# Sum rules of the Coulson–Neilson Coulomb hole

## Conventions and premises

Atomic units are used: lengths in bohr, energies in hartree. An atom has $N$ electrons and a fixed point nucleus of charge $Z$ at the origin. Its nonrelativistic Hamiltonian is $H=\hat T+\hat V_{en}+\hat V_{ee}$, with

$$\hat T=-\frac12\sum_i\nabla_i^2,\qquad \hat V_{en}=-Z\sum_i\frac1{r_i},\qquad \hat V_{ee}=\sum_{i<j}\frac1{r_{ij}} .$$

Symbols without hats are expectation values, and $E=T+V_{en}+V_{ee}$.

A correlated state $\Psi_1$ is compared with a reference state $\Psi_0$. For any quantity $X$, write $\Delta X=X[\Psi_1]-X[\Psi_0]$. In the Coulson–Neilson definition, $\Psi_1$ is the ground state of $H$ and $\Psi_0$ is the Hartree–Fock state. For $N=2$, Hartree–Fock means restricted Hartree–Fock: the product $\varphi(\mathbf r_1)\varphi(\mathbf r_2)$ of lowest energy, times the spin singlet. The correlation energy is $E_c=\Delta E$. The variational principle gives $E_c\le0$, and we take $E_c<0$.

Three premises are used, each where it is named.

- **P1.** Both states are normalised, have the same $N$ and have finite kinetic energy.
- **P2.** Each state minimises the energy within a family of states that is closed under uniform scaling of all coordinates.
- **P3.** The two families do not depend on the parameters of $H$, and the two minimum energies are differentiable in these parameters.

The set of all antisymmetric states and the set of Hartree–Fock trial states are closed under scaling and independent of $Z$. For them, P2 and P3 require that the minima be attained and that the minimum energies be differentiable.

## Problem 1. Two moments of the hole

The pair distribution of a state and the Coulomb hole are

$$f(u)=\sum_{i<j}\big\langle\delta(u-r_{ij})\big\rangle,\qquad \Delta f(u)=f_1(u)-f_0(u). \tag{1}$$

Thus $f(u)\,du$ is the mean number of electron pairs with separation between $u$ and $u+du$. Under P1, find the integral of $\Delta f$ and the hole moment $M=\int_0^\infty u^{-1}\Delta f\,du$.

**Solution.** Multiply $f$ by a function $y(u)$ and integrate. The delta function sets $u=r_{ij}$ in each term:

$$\int_0^\infty y(u)f(u)\,du=\sum_{i<j}\big\langle y(r_{ij})\big\rangle . \tag{2}$$

For $y=1$ the right side counts the pairs. It equals $N(N-1)/2$ in both states, so

$$\boxed{\int_0^\infty\Delta f(u)\,du=0 .} \tag{3}$$

For $y=1/u$ the right side of (2) is $V_{ee}$. Subtracting the two states gives

$$\boxed{M=\int_0^\infty\frac{\Delta f(u)}{u}\,du=\Delta V_{ee} .} \tag{4}$$

No minimum property was used, so (3) and (4) hold for any two states that satisfy P1.

## Problem 2. Sign of the hole moment

Write $f=4\pi u^2h(u)$, where $h$ is the spherically averaged density of the relative vectors $\mathbf r_i-\mathbf r_j$. Assume that $h$ is bounded and continuous in both states and that $\Delta f$ does not vanish identically. Define

$$Q(u)=-\int_0^u\Delta f(v)\,dv ,$$

the number of pairs that correlation removes from separations below $u$.

(a) Express $M$ through $Q$.

(b) Show that $M<0$ if $\Delta f\le0$ below some separation $u_0$ and $\Delta f\ge0$ above it.

**Solution.** (a) Bounded $h$ gives $\Delta f=O(u^2)$ and $Q=O(u^3)$ at small $u$. By (3), $Q\to0$ at large $u$. Insert $\Delta f=-Q'$ in (4) and integrate by parts. The boundary term $-Q/u$ vanishes at both ends, which leaves

$$M=-\int_0^\infty\frac{Q(u)}{u^2}\,du . \tag{5}$$

Hence $Q\ge0$ at all separations is sufficient for $M<0$.

(b) By (3), $\Delta f$ takes both signs, and a constant may be subtracted from the weight $1/u$ without changing $M$:

$$M=\int_0^\infty\Delta f(u)\left(\frac1u-\frac1{u_0}\right)du .$$

The bracket is positive below $u_0$ and negative above it. The integrand is therefore nowhere positive, and it is not identically zero. So $M<0$: moving pairs outward at fixed pair number lowers the repulsion.

## Problem 3. Scaling and the virial theorem

For a normalised state $\Psi$ define

$$K=\langle\hat T\rangle,\qquad A=\Big\langle\sum_i\frac1{r_i}\Big\rangle,\qquad W=\Big\langle\sum_{i<j}\frac1{r_{ij}}\Big\rangle ,$$

and assume $ZA>W$. Form the scaled states $\Psi_\eta=\eta^{3N/2}\,\Psi(\eta\mathbf r_1,\dots,\eta\mathbf r_N)$ with $\eta>0$. Find their energy components, their pair distribution and the best $\eta$. Deduce the virial theorem under P2.

**Solution.** Substitute $\mathbf r_i'=\eta\mathbf r_i$. The prefactor preserves the norm. Each gradient and each inverse distance brings a factor $\eta$, and $\delta(u-r'/\eta)=\eta\,\delta(\eta u-r')$. Hence

$$T=\eta^2K,\qquad V_{en}=-\eta ZA,\qquad V_{ee}=\eta W,\qquad f_\eta(u)=\eta f(\eta u). \tag{6}$$

The energy $E(\eta)=\eta^2K-\eta(ZA-W)$ is a parabola. Its minimum is at

$$\eta_*=\frac{ZA-W}{2K},\qquad E(\eta_*)=-\frac{(ZA-W)^2}{4K}. \tag{7}$$

By (6), $\eta\,dE/d\eta=2T+V_{en}+V_{ee}$, and this vanishes at $\eta_*$. Combine it with $E=T+V_{en}+V_{ee}$:

$$T=-E,\qquad V_{en}+V_{ee}=2E . \tag{8}$$

Under P2 the scaled copies of the minimiser belong to its family, so none has a lower energy. The minimiser then has $\eta_*=1$ and obeys (8). This covers the ground state, the Hartree–Fock state and any trial function whose scale has been optimised by (7).

## Problem 4. Hole moment and correlation energy

Under P1 and P2, express $\Delta T$ and $M$ through $E_c$ and $\Delta V_{en}$. Find the condition for $M=E_c$. Find $M$ when the two states have the same electron density.

**Solution.** Equation (8) holds for each state. Subtraction gives

$$\boxed{\Delta T=-E_c,\qquad \Delta V_{en}+\Delta V_{ee}=2E_c .} \tag{9}$$

Correlation raises the kinetic energy by $|E_c|$ and lowers the total potential energy by $2|E_c|$. Insert (4):

$$\boxed{M=2E_c-\Delta V_{en} .} \tag{10}$$

It follows that $M-E_c=E_c-\Delta V_{en}$, so

$$M=E_c\quad\text{if and only if}\quad\Delta V_{en}=E_c .$$

By (9) the same condition reads $\Delta T+\Delta V_{en}=0$. The hole moment equals the correlation energy when correlation leaves the one-electron energy $T+V_{en}$ unchanged.

The attraction is fixed by the electron density $\rho$, normalised to $N$:

$$\Delta V_{en}=-Z\int\frac{\Delta\rho(\mathbf r)}{r}\,d^3r .$$

For $M=E_c$, correlation must therefore increase $\int\rho/r\,d^3r$ by $|E_c|/Z$. If the densities are equal, then $\Delta V_{en}=0$ and $M=2E_c$.

## Problem 5. The hole moment from the dependence on nuclear charge

Treat $Z$ as a continuous parameter at fixed $N$. Under P1–P3, eliminate $\Delta V_{en}$ from (10).

**Solution.** Let $\Psi_Z$ be the minimiser in one family at charge $Z$, with energy $E(Z)$. By P3 it is an admissible trial state at any other charge $Z'$. Therefore

$$\langle\Psi_Z|H(Z')|\Psi_Z\rangle-E(Z')\ge0 ,$$

with equality at $Z'=Z$. The left side has a minimum there, so its derivative with respect to $Z'$ vanishes. Since $\partial H/\partial Z=\hat V_{en}/Z$, this gives the Hellmann–Feynman relation $V_{en}=Z\,dE/dZ$. The argument applies to both families, and subtraction gives

$$\Delta V_{en}=Z\,\frac{dE_c}{dZ}. \tag{11}$$

Insert this in (10):

$$\boxed{M=2E_c-Z\frac{dE_c}{dZ}=(2-\kappa)E_c,\qquad \kappa=\frac{d\ln|E_c|}{d\ln Z}.} \tag{12}$$

The function $E_c(Z)$ thus determines the hole moment. At a charge where $E_c$ is stationary, $M=2E_c$. The equality $M=E_c$ needs $\kappa=1$, and on a whole interval of $Z$ it needs $E_c\propto Z$.

## Problem 6. Coupling strength and large nuclear charge

Take $N=2$, with the ground state and the Hartree–Fock state of

$$H(Z,\lambda)=\hat T+\hat V_{en}+\lambda\hat V_{ee}.$$

Let $\Delta f_\lambda$ be their hole and $\mu(\lambda)=\int_0^\infty u^{-1}\Delta f_\lambda\,du$, so that $\mu(1)=M$. Assume P1–P3 and a continuous $\mu$ for $0\le\lambda\le1$.

(a) Express $E_c$ through $\mu$.

(b) Assume that $\varepsilon(x)=E_c(Z=1,\lambda=x)$ has a convergent power series at $x=0$ with a nonzero quadratic term. Find $M/E_c$ at large $Z$.

**Solution.** (a) The argument of Problem 5, with $\lambda$ in place of $Z$, gives $\partial E_c/\partial\lambda=\mu(\lambda)$. At $\lambda=0$ the ground state is the hydrogenic product $1s^2$, which is a Hartree–Fock trial state. The two states then coincide, so $E_c=0$ and $\mu(0)=0$. Integration over $\lambda$ gives

$$E_c=\int_0^1\mu(\lambda)\,d\lambda . \tag{13}$$

The correlation energy is the average of the hole moment over the coupling strength, while $M$ is its value at full coupling. If $\mu$ is linear in $\lambda$, the average is $M/2$.

(b) The substitution $\mathbf r_i=\mathbf r_i'/Z$ turns $H(Z,\lambda)$ into $Z^2H(1,\lambda/Z)$ and maps each family onto itself. Hence $E_c(Z,\lambda)=Z^2\varepsilon(\lambda/Z)$. By (a), $\varepsilon(0)=\varepsilon'(0)=0$, so $\varepsilon=e_2x^2+e_3x^3+\dots$ At $\lambda=1$, equations (11) and (12) give

$$E_c=e_2+\frac{e_3}{Z}+\dots,\qquad \Delta V_{en}=-\frac{e_3}{Z}+\dots,\qquad M=2e_2+\frac{3e_3}{Z}+\dots$$

The ratio is

$$\frac{M}{E_c}=2+\frac{e_3}{e_2Z}+O(Z^{-2}).$$

It tends to 2 as $Z\to\infty$. The hydride ion H⁻ has $Z=1$, so its ratio is not fixed by this limit and is evaluated below from wave functions.

## Problem 7. Pair distribution of two exponential densities

Let $\varrho_p(r)=p^3e^{-pr}/8\pi$, which is normalised to one. Write $\langle\cdots\rangle_{pq}$ for the average with weight $\varrho_p(r_1)\varrho_q(r_2)$, and set $u=r_{12}$. Find the distribution $w_{pq}(u)$ of the separation. Find also $\langle u^n\rangle_{pq}$ for $n=-1,1,2$ and $\langle u^n/r_1\rangle_{pq}$ for $n=0,1,2$.

**Solution.** For an integrand that depends on $r_1$, $r_2$ and $u$, the volume element is $8\pi^2r_1r_2u\,dr_1\,dr_2\,du$, on the domain $|r_1-r_2|\le u\le r_1+r_2$. Put $s=r_1+r_2$ and $t=r_1-r_2$, so that $dr_1\,dr_2=\tfrac12\,ds\,dt$. At fixed $u$, the integral of $e^{-pr_1-qr_2}$ is

$$G=\frac12\int_u^\infty e^{-(p+q)s/2}\,ds\int_{-u}^{u}e^{-(p-q)t/2}\,dt=\frac{2\,(e^{-qu}-e^{-pu})}{D},$$

where $D=p^2-q^2$. A factor $r_1$ is generated by $-\partial_p$ and a factor $r_2$ by $-\partial_q$. Thus $w_{pq}=\tfrac18p^3q^3u\,\partial_p\partial_qG$, or

$$w_{pq}(u)=\frac{p^3q^3u}{2D^2}\left[u\left(pe^{-qu}+qe^{-pu}\right)-\frac{4pq}{D}\left(e^{-qu}-e^{-pu}\right)\right]. \tag{14}$$

The limit $q\to p$ is

$$w_{pp}(u)=\frac{p^3u^2}{48}\left(3+3pu+p^2u^2\right)e^{-pu}. \tag{15}$$

For the averages, define

$$g_n=\int_0^\infty u^nG\,du=\frac{2\,n!}{D}\left(q^{-n-1}-p^{-n-1}\right).$$

The same differentiations give

$$\langle u^n\rangle_{pq}=\frac{p^3q^3}{8}\,\partial_p\partial_q\,g_{n+1},\qquad \Big\langle\frac{u^n}{r_1}\Big\rangle_{pq}=-\frac{p^3q^3}{8}\,\partial_q\,g_{n+1}.$$

With $\sigma=p+q$, the results are

$$\begin{aligned}
\langle u^{-1}\rangle_{pq}&=\frac{pq\,(\sigma^2+pq)}{2\sigma^3}, & \langle 1/r_1\rangle_{pq}&=\frac p2,\\
\langle u\rangle_{pq}&=\frac3p+\frac3q-\frac3\sigma-\frac{pq}{\sigma^3}, & \langle u/r_1\rangle_{pq}&=1+\frac{3p}{2q}-\frac p\sigma-\frac{pq}{2\sigma^2},\\
\langle u^2\rangle_{pq}&=\frac{12}{p^2}+\frac{12}{q^2}, & \langle u^2/r_1\rangle_{pq}&=\frac3p+\frac{6p}{q^2}.
\end{aligned} \tag{16}$$

They are regular at $p=q$. Averages with $1/r_2$ follow by exchanging $p$ and $q$.

## Problem 8. Two model states for two electrons

Consider the unnormalised singlet states with spatial parts

$$\Psi_0=\varphi(r_1)\varphi(r_2),\qquad \varphi(r)=e^{-\alpha r}+\gamma e^{-\beta r},$$

$$\Psi_1=J\,\Phi,\qquad J=1+cu,\qquad \Phi=e^{-ar_1-br_2}+e^{-br_1-ar_2}.$$

All six parameters are positive. The first state is a closed-shell determinant. In the second, the two exponents give the electrons different radial extents, and $J$ favours large separations. Find $K$, $A$, $W$ and $f$ for each state, before scaling.

**Solution.** *Reference state.* The square of $\varphi$ is a sum of three exponentials. The normalised orbital density is $\sum_iP_i\,\varrho_{p_i}$, with

$$(p_1,p_2,p_3)=(2\alpha,\ \alpha+\beta,\ 2\beta),\qquad P_1:P_2:P_3=\frac1{p_1^3}:\frac{2\gamma}{p_2^3}:\frac{\gamma^2}{p_3^3},$$

and $\sum_iP_i=1$. In $|\nabla\varphi|^2$ the same three exponentials carry the extra factors $\alpha^2$, $\alpha\beta$ and $\beta^2$. The two electrons are distributed independently, so

$$\begin{aligned}
K_0&=P_1\alpha^2+P_2\,\alpha\beta+P_3\beta^2, & A_0&=\sum_iP_i\,p_i,\\
W_0&=\sum_{i,j}P_iP_j\,\langle u^{-1}\rangle_{p_ip_j}, & f_0&=\sum_{i,j}P_iP_j\,w_{p_ip_j}.
\end{aligned} \tag{17}$$

*Correlated state.* Let $\chi=e^{-ar_1-br_2}$. In a matrix element of an operator symmetric in the two electrons, the right-hand $\Phi$ may be replaced by $2\chi$. The product

$$\Phi\chi=e^{-2ar_1-2br_2}+e^{-(a+b)(r_1+r_2)}$$

consists of two weights of the kind treated in Problem 7. Up to a common factor that cancels on normalisation, the integral of $\Phi\chi X$ is

$$[X]=\omega_1\langle X\rangle_{2a,2b}+\omega_2\langle X\rangle_{a+b,a+b},\qquad \omega_1=\frac1{(4ab)^3},\quad \omega_2=\frac1{(a+b)^6}.$$

For the kinetic energy, integration by parts gives

$$\frac12\sum_i\int|\nabla_i(J\Phi)|^2=\int J^2\,\Phi\,\hat T\Phi+\frac12\sum_i\int\Phi^2\,|\nabla_iJ|^2 .$$

Here $|\nabla_iJ|^2=c^2$ for each electron, and

$$\hat T\chi=\left(\frac a{r_1}+\frac b{r_2}-\frac{a^2+b^2}{2}\right)\chi .$$

Therefore

$$\begin{aligned}
K_1&=\frac{a\,[J^2/r_1]+b\,[J^2/r_2]+c^2\,[1]}{[J^2]}-\frac{a^2+b^2}{2},\\
A_1&=\frac{[J^2/r_1]+[J^2/r_2]}{[J^2]},\qquad W_1=\frac{[J^2/u]}{[J^2]},\\
f_1&=\frac{J^2\left(\omega_1w_{2a,2b}+\omega_2w_{a+b,a+b}\right)}{[J^2]}.
\end{aligned} \tag{18}$$

Since $J^2=1+2cu+c^2u^2$, every bracket is a combination of the averages (16).

## Problem 9. Energy components of H⁻

Set $Z=1$. Take the assumed model parameters $\alpha=1.3$, $\beta=0.5$, $\gamma=0.5$ for the reference state and $a=1.08$, $b=0.48$, $c=0.31$ for the correlated state. Each family consists of the scaled copies of one of these functions, so P1–P3 hold once the scale is optimised. From here on $\Delta$, $E_c$ and $M$ refer to this model pair, and the numbers are the model's.

(a) Optimise the scales and tabulate the energy components.

(b) Compare each energy with the threshold for loss of an electron.

(c) Test (9) with and without the scale optimisation.

**Solution.** (a) Equations (17), (18) and (7) give

| State | $K$ | $A$ | $W$ | $\eta_*$ |
|---|---|---|---|---|
| reference | 0.56465 | 1.47706 | 0.42740 | 0.92948 |
| correlated | 0.53145 | 1.37580 | 0.31845 | 0.99478 |

Scaling by (6) gives the components, in hartree:

| Quantity | Reference | Correlated | $\Delta$ |
|---|---|---|---|
| $T$ | 0.48782 | 0.52592 | 0.03810 |
| $V_{en}$ | -1.37289 | -1.36862 | 0.00427 |
| $V_{ee}$ | 0.39726 | 0.31679 | -0.08047 |
| $E$ | -0.48782 | -0.52592 | -0.03810 |

(b) A ground-state hydrogen atom and a distant electron at rest have energy $-1/2$. The reference state lies 0.0122 hartree above this threshold. The correlated state lies 0.0259 hartree below it. Its energy is an upper bound to the ground-state energy, so H⁻ is bound by at least this amount.

(c) With optimised scales, $\Delta T=0.03810$ hartree equals $-E_c$, and $\Delta V_{en}+\Delta V_{ee}=-0.07620$ hartree equals $2E_c$. Both parts of (9) are satisfied.

At $\eta=1$ the kinetic energies differ by $K_1-K_0=-0.0332$ hartree and the total energies by $-0.0409$ hartree. Both differences are negative, so $\Delta T=-\Delta E$ fails. Premise P2 cannot be dropped from (9).

## Problem 10. The Coulomb hole of H⁻

Form $\Delta f$ for the scaled states of Problem 9. Locate its sign change between $u=2$ and $u=6$ bohr. Verify (3) and (4) by integrating on each side of that point.

**Solution.** Scale the distributions in (17) and (18) by $f\to\eta_*f(\eta_*u)$, each with its own $\eta_*$. With (14) and (15) this gives, in inverse bohr:

| $u$ (bohr) | $f_0$ | $f_1$ | $\Delta f$ |
|---|---|---|---|
| 1 | 0.1132 | 0.0521 | -0.0612 |
| 2 | 0.2176 | 0.1579 | -0.0597 |
| 3 | 0.2150 | 0.2107 | -0.0043 |
| 4 | 0.1664 | 0.1948 | 0.0284 |
| 6 | 0.0728 | 0.0983 | 0.0255 |
| 8 | 0.0256 | 0.0356 | 0.0100 |

The hole passes from negative to positive values at $u_0=3.09$ bohr. Numerical integration gives

| Range | $\int\Delta f\,du$ | $\int u^{-1}\Delta f\,du$ (hartree) |
|---|---|---|
| $u<u_0$ | -0.12777 | -0.10399 |
| $u>u_0$ | 0.12777 | 0.02352 |

The two entries for $\int\Delta f\,du$ cancel, as (3) requires. Correlation moves a net probability $Q(u_0)=0.128$ from separations below $u_0$ to separations above it.

With the weight $1/u$ the inner loss outweighs the outer gain. The sum is $M=-0.08047$ hartree, which equals $\Delta V_{ee}$ of Problem 9, as (4) requires.

How can a hole that integrates to zero have a negative moment? The plot shows $\Delta f$ and $\Delta f/u$ for the scaled model states of H⁻, with $Z=1$ and $c=0.31$. The two lobes of $\Delta f$ meet at $u_0=3.09$ bohr and have equal areas, but the weight $1/u$ suppresses the outer one, so that $\Delta f/u$ encloses $-0.10399$ hartree below $u_0$ and only $0.02352$ hartree above it.

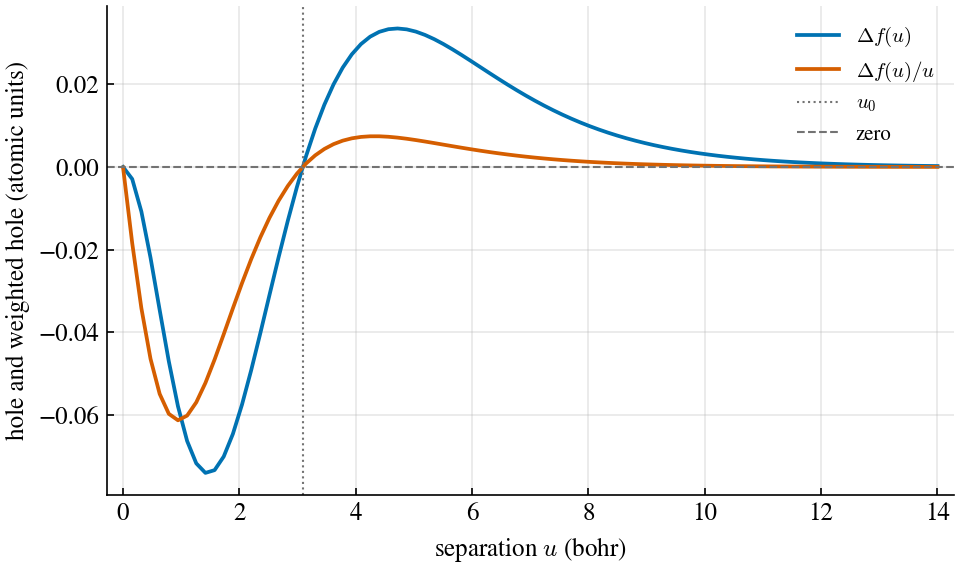

## Problem 11. Does the hole moment of H⁻ equal its correlation energy?

(a) Compare $M$ with $E_c$ for the model pair, and check (10) and (12).

(b) Repeat the comparison with the assumed values $c=0.25$ and $c=0.37$. Keep the other parameters and optimise the scale anew.

**Solution.** (a) By Problem 4, $M=E_c$ would need $\Delta V_{en}=-0.03810$ hartree. The model has $\Delta V_{en}=0.00427$ hartree, of the opposite sign. Equation (10) gives

$$M=2E_c-\Delta V_{en}=-0.07620-0.00427=-0.08047\ \text{hartree},$$

in agreement with the integral of Problem 10.

For (12), keep the six parameters fixed and let the scales follow $Z$. By (7),

$$E_c(Z)=\frac{(ZA_0-W_0)^2}{4K_0}-\frac{(ZA_1-W_1)^2}{4K_1}.$$

At $Z=1$ its slope is $0.00427$ hartree, equal to $\Delta V_{en}$ as (11) requires. Then $\kappa=-0.112$, and

$$\frac{M}{E_c}=2-\kappa=2.112.$$

The repulsion saved by the hole divides as $|M|=\Delta T+\Delta V_{en}+|E_c|$. The rise in kinetic energy takes 47.3 percent of it, and the weaker nuclear attraction takes 5.3 percent. The remaining 47.3 percent is the net lowering of the energy.

(b) Equations (18), (7) and (6) give, with energies in hartree:

| $c$ | $E_c$ | $\Delta V_{en}$ | $M$ | $M/E_c$ |
|---|---|---|---|---|
| 0.25 | -0.03777 | -0.00373 | -0.07180 | 1.90 |
| 0.31 | -0.03810 | 0.00427 | -0.08047 | 2.11 |
| 0.37 | -0.03793 | 0.01177 | -0.08764 | 2.31 |

The middle row has the lowest energy, and the other two values of $E_c$ differ from it by less than 2 percent. Over the same range $\Delta V_{en}$ changes sign, so its sign depends on the assumed shape of the correlated state.

In all three rows $|\Delta V_{en}|<|E_c|/2$. The condition $\Delta V_{en}=E_c$ fails in each, and by (10) the ratio $M/E_c$ lies between $3/2$ and $5/2$. In this model of H⁻ the Coulomb hole integrates to zero, and its $u^{-1}$ moment is about twice the correlation energy.